\section*{Power-law reset resistance in a self-limiting gap model}

\subsection*{Premises and conventions}

The state of the memory cell is described by one length $g\ge 0$, the insulating gap between the tip of a conducting filament and the opposite electrode. A reset pulse lengthens this gap. Time $t$ is counted from the start of the pulse, $\ln$ is the natural logarithm, and four premises are used.

\emph{(i) Growth law.} During the pulse
\begin{equation}
\frac{dg}{dt}=u\,e^{-g/\ell},\qquad u>0,\quad \ell>0 .
\label{eq:growth}
\end{equation}
The speed $u$ is the growth rate extrapolated to $g=0$, and $\ell$ is the gap increment that lowers the rate by a factor $e$. ``Self-limiting'' means here that the rate falls as the gap grows.

\emph{(ii) Rectangular pulse.} The bias and the local temperature are constant during the pulse, so that $u$ and $\ell$ are constants.

\emph{(iii) Read law.} The resistance is read at one fixed read bias and obeys
\begin{equation}
R(g)=R_0\,e^{g/g_T},\qquad R_0>0,\quad g_T>0 ,
\label{eq:read}
\end{equation}
with constant $R_0$ and $g_T$. No series resistance is included.

\emph{(iv) Frozen gap.} The gap changes during the pulse alone. It is unchanged by the reading and by the wait before it. Hence $R(t)$ denotes the resistance read after a pulse of width $t$. The initial values are $g(0)=g_i$ and $R_i=R(g_i)=R_0e^{g_i/g_T}$.

A model of activated steps leads to premise (i). Let the gap grow by steps of length $a$, with attempt frequency $\nu$ and with a barrier $E_b+\varphi g$ that rises linearly with the gap, where $\varphi>0$. Backward steps are left out of this model. At temperature $T$ the growth rate is then
\begin{equation}
\frac{dg}{dt}=a\nu\exp\!\left(-\frac{E_b+\varphi g}{k_BT}\right)
=\left[a\nu\, e^{-E_b/(k_BT)}\right]e^{-\varphi g/(k_BT)} .
\label{eq:hop}
\end{equation}
Comparison with Eq.~\eqref{eq:growth} gives
\begin{equation}
u=a\nu\,e^{-E_b/(k_BT)},\qquad \ell=\frac{k_BT}{\varphi}.
\label{eq:micro}
\end{equation}
The derivation below needs Eq.~\eqref{eq:growth} and not this particular origin of it.

\subsection*{Solution for the gap}

The growth law becomes linear in the variable
\begin{equation}
y(t)=e^{g(t)/\ell}.
\label{eq:ydef}
\end{equation}
The chain rule and Eq.~\eqref{eq:growth} give
\begin{equation}
\frac{dy}{dt}=\frac{1}{\ell}\,e^{g/\ell}\,\frac{dg}{dt}
=\frac{1}{\ell}\,e^{g/\ell}\,u\,e^{-g/\ell}=\frac{u}{\ell}.
\label{eq:ydot}
\end{equation}
The two exponentials cancel, and the right-hand side is a constant by premise (ii). Integration from $0$ to $t$ with $y(0)=e^{g_i/\ell}$ yields
\begin{equation}
y(t)=e^{g_i/\ell}+\frac{u t}{\ell}.
\label{eq:ysol}
\end{equation}
Every solution of Eq.~\eqref{eq:growth} with the given initial gap must satisfy Eq.~\eqref{eq:ysol}, so the solution is unique. Since $y>0$ for all $t\ge0$, the logarithm of $y$ exists and the solution extends over any pulse width.

Taking the initial value out of the sum defines a time $t_0$:
\begin{equation}
y(t)=e^{g_i/\ell}\left(1+\frac{t}{t_0}\right),\qquad
t_0=\frac{\ell}{u}\,e^{g_i/\ell}.
\label{eq:t0}
\end{equation}
With $g=\ell\ln y$ the gap is
\begin{equation}
g(t)=g_i+\ell\ln\!\left(1+\frac{t}{t_0}\right).
\label{eq:gsol}
\end{equation}
Differentiation gives the growth rate as a function of time,
\begin{equation}
\frac{dg}{dt}=\frac{\ell}{t+t_0}.
\label{eq:rate}
\end{equation}
This agrees with Eq.~\eqref{eq:growth}, because Eq.~\eqref{eq:t0} gives $u e^{-g/\ell}=u/y=u e^{-g_i/\ell}/(1+t/t_0)=\ell/(t_0+t)$.

At $t=0$ the rate is $\ell/t_0$. Thus $t_0$ is the time in which the gap would grow by $\ell$ if it kept its initial speed. Because the rate falls, the actual growth during $t_0$ is $\ell\ln2$. The logarithm in Eq.~\eqref{eq:gsol} has no upper bound, so self-limitation in this model slows the gap without setting a final gap.

\subsection*{Resistance after the pulse}

Insertion of Eq.~\eqref{eq:gsol} in Eq.~\eqref{eq:read} gives
\begin{equation}
R(t)=R_0\,e^{g_i/g_T}
\exp\!\left[\frac{\ell}{g_T}\ln\!\left(1+\frac{t}{t_0}\right)\right].
\label{eq:insert}
\end{equation}
The first two factors are $R_i$. The remaining exponential is a power, since $e^{n\ln z}=z^n$ for $z>0$. The result is
\begin{equation}
\boxed{\,R(t)=R_i\left(1+\frac{t}{t_0}\right)^{n},\qquad
n=\frac{\ell}{g_T},\qquad
t_0=\frac{\ell}{u}\,e^{g_i/\ell}.\,}
\label{eq:main}
\end{equation}
The exponent is a ratio of two lengths: the one over which the gap slows its own growth, and the one over which it raises the resistance. The speed $u$ enters through $t_0$ and leaves $n$ unchanged. For the activated steps of Eq.~\eqref{eq:hop}, $n=k_BT/(\varphi g_T)$, so $n$ is proportional to the temperature during the pulse if $\varphi$ and $g_T$ are held fixed.

\subsection*{Local slope and limits}

The slope on doubly logarithmic axes is
\begin{equation}
s(t)=\frac{d\ln R}{d\ln t}=t\,\frac{d}{dt}\left[n\ln\!\left(1+\frac{t}{t_0}\right)\right]
=\frac{n\,t}{t+t_0}.
\label{eq:slope}
\end{equation}
It rises from $0$ through $n/2$ at $t=t_0$ and tends to $n$ from below. For $t\ll t_0$ the expansion of Eq.~\eqref{eq:main} to first order is
\begin{equation}
R(t)\simeq R_i\left(1+\frac{n\,t}{t_0}\right).
\label{eq:short}
\end{equation}

For long pulses it helps to write the resistance with $R_0$. Equations~\eqref{eq:read} and \eqref{eq:ydef} give $R=R_0y^n$, and with Eq.~\eqref{eq:ysol}
\begin{equation}
R(t)=R_0\left(e^{g_i/\ell}+\frac{ut}{\ell}\right)^{n}
=R_0\left(\frac{ut}{\ell}\right)^{n}\left(1+\frac{t_0}{t}\right)^{n}.
\label{eq:long}
\end{equation}
The last factor tends to $1$ as $t/t_0\to\infty$. What remains is the pure power law $R_0(ut/\ell)^n$, which does not contain $g_i$. Two cells that differ in their initial gap alone therefore approach the same resistance, in the sense that the ratio of their resistances tends to $1$.

The slope between two pulse widths $t_a<t_b$ is the average of $s$ over $\ln t$:
\begin{equation}
\bar s=\frac{\ln[R(t_b)/R(t_a)]}{\ln(t_b/t_a)}
=\frac{1}{\ln(t_b/t_a)}\int_{\ln t_a}^{\ln t_b}s\;d(\ln t)<n .
\label{eq:avg}
\end{equation}
The inequality follows from $s<n$ at every finite $t$. A straight line through two points of the logarithmic plot thus gives a lower bound on $n$.

\subsection*{Target resistance, repeated pulses and shaped pulses}

Solving Eq.~\eqref{eq:main} for the time gives the pulse width that takes the cell from $R_i$ to a target $R_q>R_i$:
\begin{equation}
t_q=t_0\left[\left(\frac{R_q}{R_i}\right)^{1/n}-1\right].
\label{eq:target}
\end{equation}

Let a first pulse of width $t_1$ be followed by a second pulse of width $t_2$ with the same $u$ and $\ell$. The second pulse starts from the gap $g(t_1)$, and its own characteristic time is
\begin{equation}
t_0'=\frac{\ell}{u}\,e^{g(t_1)/\ell}=\frac{\ell}{u}\,y(t_1)=t_0+t_1 .
\label{eq:t0new}
\end{equation}
The two resistance factors multiply to
\begin{equation}
\left(1+\frac{t_1}{t_0}\right)^{n}\left(1+\frac{t_2}{t_0+t_1}\right)^{n}
=\left(1+\frac{t_1+t_2}{t_0}\right)^{n}.
\label{eq:pulses}
\end{equation}
Under premise (iv) a train of equal-amplitude pulses therefore acts as one pulse of the summed width.

Premise (ii) can be relaxed to a speed $u(t)$ that varies during the pulse while $\ell$ stays constant. Equation~\eqref{eq:ydot} still holds at each instant, and its integral gives
\begin{equation}
R(t)=R_i\left[1+\frac{e^{-g_i/\ell}}{\ell}\int_0^t u(t')\,dt'\right]^{n}.
\label{eq:shaped}
\end{equation}
For constant $u$ the integral is $ut$, and Eq.~\eqref{eq:main} is recovered.

\subsection*{Numerical illustration: reset pulses on a model Ta$_2$O$_5$ cell}

Consider a model cell with a Ta$_2$O$_5$ switching layer and rectangular reset pulses from 10 ns to 1 ms. The following parameters are assumed: $u=$ 0.2 m/s, $\ell=$ 0.1 nm, $g_T=$ 0.25 nm, $g_i=$ 0.5 nm and $R_i=$ 10 k$\Omega$. The results belong to this model and are not measured properties of Ta$_2$O$_5$. Each pulse is applied to a cell prepared in the same initial state.

Equation~\eqref{eq:main} gives the exponent $n=$ 0.400 and the characteristic time $t_0=$ 74.2 ns, which lies inside the range of pulse widths. The gap from Eq.~\eqref{eq:gsol}, the resistance from Eq.~\eqref{eq:main} and the slope from Eq.~\eqref{eq:slope} are

\begin{center}
\begin{tabular}{lccc}
\hline
Pulse width & $g$ (nm) & $R$ (k$\Omega$) & $s$ \\
\hline
10 ns & 0.513 & 10.5 & 0.048 \\
100 ns & 0.585 & 14.1 & 0.230 \\
1000 ns & 0.767 & 29.1 & 0.372 \\
0.01 ms & 0.991 & 71.3 & 0.397 \\
0.1 ms & 1.22 & 179 & 0.400 \\
1 ms & 1.45 & 449 & 0.400 \\
\hline
\end{tabular}
\end{center}

Between the shortest and the longest pulse the resistance rises by a factor of 42.6. A pure power law with the same $n$ would give a factor of 100. The difference comes from the pulses that are not long compared with $t_0$. The average slope of Eq.~\eqref{eq:avg} over the whole range is 0.326, below $n$ as the inequality requires.

The loss of memory of the initial gap can be followed with a second cell, for which an initial gap of 0.6 nm is assumed and all other parameters, including $R_0$, are kept. Before the pulse its resistance exceeds that of the first cell by 49.2\,\%. After a pulse of 0.01 ms on each cell, Eq.~\eqref{eq:long} leaves an excess of 0.504\,\%.

The resistance curves of the two cells start apart and merge at long pulses with the pure power law $R_0(ut/\ell)^n$, a straight line on the doubly logarithmic axes. They are plotted against the pulse width for initial gaps of 0.5 nm and 0.6 nm, with $u=$ 0.2 m/s, $\ell=$ 0.1 nm, $g_T=$ 0.25 nm and $R_0=$ 1.35 k$\Omega$ held fixed. The vertical line marks $t_0$ of the first cell, around which its curve bends from the initial plateau towards the power law.

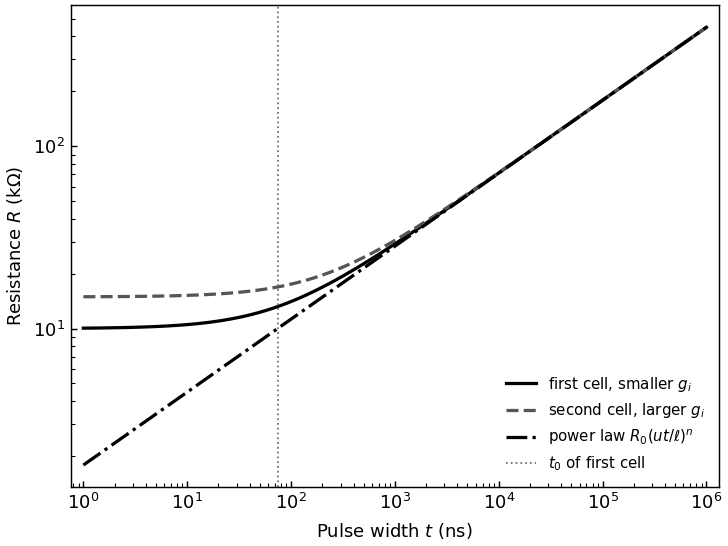

For a chosen target of 100 k$\Omega$, Eq.~\eqref{eq:target} requires a pulse of 0.0234 ms on the first cell. By Eq.~\eqref{eq:pulses} the same target is reached with shorter pulses of the same amplitude whose widths add up to this time.